# Measuring a modulus and measuring a surface stiffness

To find the Young's modulus $E$ of a steel ruler, you can bend it, measure its bending stiffness $D$ (moment per width divided by curvature) and compute $E = 12D/h^3$. Enter a thickness $h$ that is 1% too large and $E$ comes out about 3% too low, whether the ruler is thin or thick.

A silicon plate a few nanometres thick has a second unknown: the stiffness $S$ of each surface, counted relative to the bulk material it replaces. To find it, you also stretch the plate and measure $A$, the force per width divided by strain. The figure shows what this method returns in a model with clean, identical faces, when $A$ and $D$ are exact and only the entered thickness is wrong. The inputs are rough values, $E = 170$ GPa and $S = -8$ N/m.

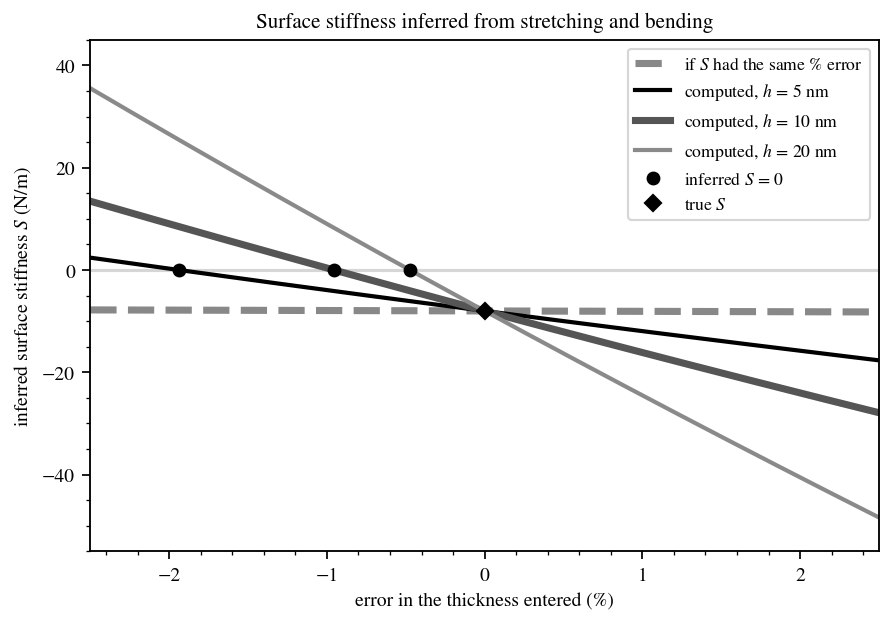

The recipe is

$$S = \frac{3D}{h^2} - \frac{A}{4}.$$

Both terms contain the same bulk part, $Eh/4$, so the subtraction removes $E$ and leaves the surface.

**What carries over.** The thickness still enters as a simple power. An error of 1% changes the bending term by about 2%, which is even milder than the 3% for the ruler.

**What changes.** That 2% belongs to a large number, while the answer is a small difference. For the 10 nm plate the recipe reads $413 - 421 = -8$ N/m. With a thickness 1% too large, the first term drops to $413/1.01^2 \approx 405$, and the result is about $-16$ N/m. Find this point on the thick dark-grey line, then compare it with the dashed line, where $S$ would have only the same percentage error as the thickness.

The lines also steepen from 5 to 20 nm. A thicker plate has a larger bulk part to cancel, but the surface remainder stays the same. For the ruler's modulus, a given percentage error does equal harm at every thickness; here it does more harm in a thicker plate.

**What the setting really does.** Now follow the black dots, where the surface stiffness seems to vanish. Read each dot's percentage and multiply it by the thickness of its plate. The three products are nearly the same length, close to

$$\frac{2|S|}{E} = \frac{2 \times 8}{170}\ \text{nm} \approx 0.09\ \text{nm},$$

less than half a silicon–silicon bond. A plate with these slightly soft surfaces stretches and bends almost exactly like a plain plate thinner by this amount. Enter that smaller thickness, and the method reports no surface effect; enter a still smaller one, and $S$ changes sign.

So the tolerance to set is in nanometres, not in per cent. It hardly depends on which of the three plates you choose. And since the faces of a crystal have no sharp edge at this scale, a value of $S$ must always be quoted with the rule used to define $h$.